# Why does a sum over k become Ω/(2π)³ times an integral, and how does this give the Fermi wave vector of bcc sodium?

I have a crystal of $N$ primitive cells, each of volume $\Omega$, with periodic boundary conditions, and I want to replace a sum over $\mathbf k$ by an integral over the Brillouin zone. Which $\mathbf k$ are allowed, where does the factor $\Omega/(2\pi)^3$ come from, and what replaces it in $d$ dimensions? How does the same counting give a half-filled band and a value of $k_F$ for bcc sodium?

## Answer

Take independent electrons in a bounded, spin-independent, periodic potential, with ground-state occupations. The primitive vectors $\mathbf a_j$ generate the lattice vectors $\mathbf R$, and $\Omega=|\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)|$. The vectors $\mathbf b_j$, defined by $\mathbf b_j\cdot\mathbf a_l=2\pi\delta_{jl}$, generate the reciprocal lattice vectors $\mathbf G$. The Brillouin zone (BZ) is the Wigner–Seitz cell of the reciprocal lattice. By Bloch's theorem the eigenstates can be chosen so that

$$\psi_{n\mathbf k}(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\,\psi_{n\mathbf k}(\mathbf r).$$

### Problem 1. The allowed wave vectors

*Impose the Born–von Karman conditions $\psi(\mathbf r+N_j\mathbf a_j)=\psi(\mathbf r)$ for $j=1,2,3$ on a block of $N=N_1N_2N_3$ cells. Find the distinct values of $\mathbf k$.*

**Solution.** Write $\mathbf k=\sum_j\kappa_j\mathbf b_j$, so that $\mathbf k\cdot\mathbf a_j=2\pi\kappa_j$. Bloch's theorem turns the boundary conditions into $e^{2\pi iN_j\kappa_j}=1$, so each $N_j\kappa_j$ is an integer $m_j$.

Replacing $m_j$ by $m_j+N_j$ adds $\mathbf b_j$ to $\mathbf k$. This leaves every phase $e^{i\mathbf k\cdot\mathbf R}$ unchanged, so both vectors label the same set of Bloch functions. The distinct values are

$$\mathbf k=\sum_{j=1}^{3}\frac{m_j}{N_j}\,\mathbf b_j,\qquad m_j=0,1,\dots,N_j-1. \tag{1}$$

This mesh has $N$ points in the parallelepiped spanned by the $\mathbf b_j$. Each can be moved into the BZ by adding some $\mathbf G$. Points on the zone boundary that differ by a $\mathbf G$ count once.

### Problem 2. The volume per point

*Find the volume of the zone and the share of it that belongs to one mesh point.*

**Solution.** Let the matrices $A$ and $B$ have the $\mathbf a_j$ and the $\mathbf b_j$ as columns. The definition of the $\mathbf b_j$ reads $A^{\mathsf T}B=2\pi\mathbb 1$. Taking determinants, with $|\det A|=\Omega$, gives $|\det B|=(2\pi)^3/\Omega$. The parallelepiped and the BZ are primitive cells of the same lattice, so this is also the zone volume $\Omega_{\rm BZ}$.

The small parallelepipeds spanned by the $\mathbf b_j/N_j$ tile reciprocal space with one mesh point each. Each has the volume

$$\Delta^3k=\frac{|\det B|}{N_1N_2N_3}=\frac{(2\pi)^3}{N\Omega}. \tag{2}$$

### Problem 3. The capacity of a band

*How many states does one band hold?*

**Solution.** At fixed $\mathbf k$ the Schrödinger equation is an eigenvalue problem on one finite cell, with discrete levels $\varepsilon_{1\mathbf k}\le\varepsilon_{2\mathbf k}\le\dots$, where degenerate levels are listed repeatedly. Band $n$ consists of the $n$th level at each $\mathbf k$, so it has one orbital per mesh point.

Orbitals at distinct mesh points have different eigenvalues under at least one of the unitary translations by $\mathbf a_j$, and are therefore orthogonal. The band thus contains $N$ independent orbitals in $N$ cells: **one state per cell and spin**, or two electrons per cell when full.

With $\theta$ the unit step and $E_F$ the Fermi energy, the number of electrons per cell is

$$\nu=\frac2N\sum_n\sum_{\mathbf k}\theta(E_F-\varepsilon_{n\mathbf k}). \tag{3}$$

### Problem 4. From the sum to the integral

*Let $f(\mathbf k+\mathbf G)=f(\mathbf k)$, with $f$ bounded and continuous except on a set of zero volume. Find the limit of its mesh average as all three $N_j\to\infty$.*

**Solution.** Equation (2) gives $1/N=\Omega\,\Delta^3k/(2\pi)^3$, so

$$\frac1N\sum_{\mathbf k}f(\mathbf k)=\frac{\Omega}{(2\pi)^3}\sum_{\mathbf k}f(\mathbf k)\,\Delta^3k .$$

The sum on the right is a Riemann sum whose cells shrink in all three directions. By Lebesgue's criterion the conditions on $f$ make it Riemann integrable, so the sum tends to the integral over the parallelepiped. Periodicity allows pieces of the parallelepiped to be shifted by vectors $\mathbf G$ until they fill the BZ. Hence

$$\boxed{\;\frac1N\sum_{\mathbf k}f(\mathbf k)\;\longrightarrow\;\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}f(\mathbf k)\,d^3k\;} \tag{4}$$

The prefactor is $1/\Omega_{\rm BZ}$: the mesh average becomes the zone average.

The step function in (3) meets the conditions on $f$ when the Fermi surface has zero volume. In the limit,

$$\nu=\frac{2\Omega}{(2\pi)^3}\sum_n\int_{\rm BZ}\theta(E_F-\varepsilon_{n\mathbf k})\,d^3k . \tag{5}$$

### Problem 5. The error of a finite mesh

*Let $f(\mathbf k)=\sum_{\mathbf R}f_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}$ with $\sum_{\mathbf R}|f_{\mathbf R}|<\infty$. Find the difference between the two sides of (4) at finite $N$.*

**Solution.** Absolute convergence permits averaging term by term. For $\mathbf R=\sum_jn_j\mathbf a_j$ the mesh average factorises:

$$\frac1N\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf R}=\prod_{j=1}^3\frac1{N_j}\sum_{m_j=0}^{N_j-1}e^{2\pi i\,m_jn_j/N_j}.$$

Each factor is a geometric sum, equal to 1 if $N_j$ divides $n_j$ and to 0 otherwise. The surviving $\mathbf R$ are the vectors $\mathbf L$ of the superlattice generated by the $N_j\mathbf a_j$.

The zone average of the same term is $\prod_j\int_0^1e^{2\pi i\kappa_jn_j}\,d\kappa_j$, which is 1 for $\mathbf R=0$ and 0 otherwise. Subtracting,

$$\frac1N\sum_{\mathbf k}f(\mathbf k)-\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}f\,d^3k=\sum_{\mathbf L\ne0}f_{\mathbf L}. \tag{6}$$

As an example take, for $0<t<1$,

$$f=\sum_{n=-\infty}^{\infty}t^{|n|}e^{2\pi in\kappa_1}=\frac{1-t^2}{1-2t\cos2\pi\kappa_1+t^2}.$$

Its zone average is 1, and (6) gives the error $2\sum_{l\ge1}t^{lN_1}=2t^{N_1}/(1-t^{N_1})$. For $t=1/2$ this is 0.133 at $N_1=4$, 0.00784 at $N_1=8$ and 3.05 × 10⁻⁵ at $N_1=16$.

The number of mesh points $N_1$ sets the error $2t^{N_1}/(1-t^{N_1})$, plotted on a logarithmic scale for $t=1/4$, $1/2$ and $3/4$ as curves through its values at integer $N_1$. Once $t^{N_1}\ll1$ each curve becomes a straight line, because the two shortest superlattice vectors along $\mathbf a_1$ dominate (6) and the error falls exponentially, as $2t^{N_1}$. A larger $t$ means more slowly decaying coefficients $f_{\mathbf R}$, so the same accuracy needs a finer mesh.

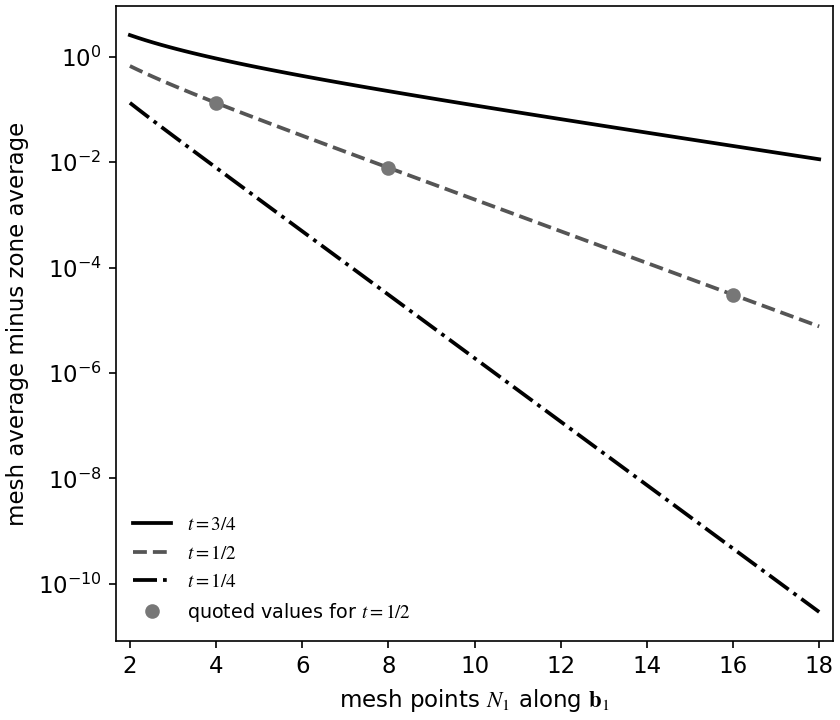

### Problem 6. Other dimensions

*Generalise (4) to $d$ dimensions. Apply it to a model two-dimensional semiconductor channel with a hexagonal lattice of assumed constant $a_h$ = 0.32 nm. Its conduction electrons, of sheet density $n_s$ = 10¹³ cm⁻², are assumed to fill $g_v$ = 2 equal, non-overlapping circular pockets. Find the pocket radius $k_p$ and the smallest $M\times M$ mesh whose area per point is below the area of one pocket.*

**Solution.** Now $A$ and $B$ are $d\times d$ matrices, so $|\det B|=(2\pi)^d/\Omega_d$, where $\Omega_d=|\det A|$ is the length, area or volume of the cell. Each point occupies $(2\pi)^d/(N\Omega_d)$, and the Riemann sum gives

$$\frac1N\sum_{\mathbf k}f(\mathbf k)\longrightarrow\frac{\Omega_d}{(2\pi)^d}\int_{\rm BZ}f(\mathbf k)\,d^dk. \tag{7}$$

For the channel, $\Omega_2=\sqrt3\,a_h^2/2$, and the number of conduction electrons per cell is

$$n_s\Omega_2=2\,\frac{\Omega_2}{(2\pi)^2}\,g_v\,\pi k_p^2 .$$

Thus $k_p=\sqrt{2\pi n_s/g_v}$, which is 0.560 nm⁻¹. The pockets cover the fraction $n_s\Omega_2/2$ of the zone, or 0.443 %. The condition $(2\pi)^2/(M^2\Omega_2)<\pi k_p^2$ becomes $M^2>2g_v/(n_s\Omega_2)$, which this model first meets at $M$ = 22.

### Problem 7. The half-filled band of bcc sodium

*Model sodium as a bcc lattice with an assumed cubic lattice constant $a$ = 4.2 Å and one free electron per primitive cell, of energy $\hbar^2k^2/2m_e$. Find $k_F$, show that the Fermi sphere lies inside the zone, and find how both respond to a uniform expansion.*

**Solution.** Choose

$$\mathbf a_1=\tfrac a2(-1,1,1),\quad\mathbf a_2=\tfrac a2(1,-1,1),\quad\mathbf a_3=\tfrac a2(1,1,-1).$$

Then $\Omega=a^3/2$, and

$$\mathbf b_1=\tfrac{2\pi}a(0,1,1),\quad\mathbf b_2=\tfrac{2\pi}a(1,0,1),\quad\mathbf b_3=\tfrac{2\pi}a(1,1,0).$$

The reciprocal lattice consists of the vectors $(2\pi/a)(p,q,s)$ with integers of even sum. The shortest nonzero ones are of type $(1,1,0)$. The nearest zone faces bisect them, at the distance $k_N=\sqrt2\,\pi/a$ from the origin.

The free-electron levels at $\mathbf k$ are $\hbar^2|\mathbf k+\mathbf G|^2/2m_e$. Inside the BZ the lowest has $\mathbf G=0$, by the definition of the Wigner–Seitz cell. All higher bands have $|\mathbf k+\mathbf G|\ge k_N$. If $k_F<k_N$, the occupied states therefore form a sphere in the first band, and (5) with $\nu=1$ gives

$$1=\frac{2\Omega}{(2\pi)^3}\,\frac{4\pi}3k_F^3,\qquad k_F=\left(\frac{3\pi^2}{\Omega}\right)^{1/3}=\frac{(6\pi^2)^{1/3}}a. \tag{8}$$

The ratio $k_F/k_N=(6\pi^2)^{1/3}/(\sqrt2\,\pi)$ equals 0.877, which confirms the condition. By (8) the sphere has the volume $\Omega_{\rm BZ}/2$, so the first band is half filled and the others are empty. The model's values are:

| Quantity | Value |
|---|---|
| Cell volume $\Omega$ | 37.0 Å³ |
| Zone volume $\Omega_{\rm BZ}$ | 6.70 Å⁻³ |
| Distance to the nearest face $k_N$ | 1.06 Å⁻¹ |
| Fermi wave vector $k_F$ | 0.928 Å⁻¹ |
| Fermi energy $\hbar^2k_F^2/2m_e$ | 3.28 eV |

For the expansion, replace $a$ by $a(1+\alpha_L\Delta T)$ and keep ground-state occupations. Take $\alpha_L$ = 71 ppm/K, the compiled room-temperature linear expansion coefficient of sodium (listed by Wikipedia), as constant over $\Delta T$ = 20 K. Both $k_F$ and $k_N$ scale as $1/a$, so both fall by 0.142 % and the band stays half filled.

### Problem 8. Counting the sodium states point by point

*Keep $k_F$ at the value (8) and evaluate the sum (3) on an $M\times M\times M$ mesh.*

**Solution.** By (1), the mesh and its periodic images form the reciprocal lattice scaled by $1/M$: $\mathbf k=(2\pi/Ma)(p,q,s)$ with $p+q+s$ even. The sphere lies inside the zone, so no two points within it are equivalent. A point is occupied when

$$p^2+q^2+s^2\le M^2\left(\frac{k_Fa}{2\pi}\right)^2=M^2\left(\frac3{4\pi}\right)^{2/3}.$$

If $C_M$ triples satisfy this, (3) gives $\nu_M=2C_M/M^3$. For $M=4$ the bound is 6.16. It admits the origin, 12 points of type $(1,1,0)$, 6 of type $(2,0,0)$ and 24 of type $(2,1,1)$. The same enumeration on finer meshes gives:

| $M$ | Mesh points $N=M^3$ | Occupied points $C_M$ | Electrons per cell $\nu_M$ |
|---|---|---|---|
| 4 | 64 | 43 | 1.344 |
| 8 | 512 | 249 | 0.973 |
| 16 | 4096 | 2093 | 1.022 |

The surface of the sphere has zero volume, so (4) applies and $\nu_M\to1$ as $M\to\infty$. In that limit half of the allowed wave vectors of the sodium model hold two electrons each, and they fill a sphere of radius $k_F$ = 0.928 Å⁻¹.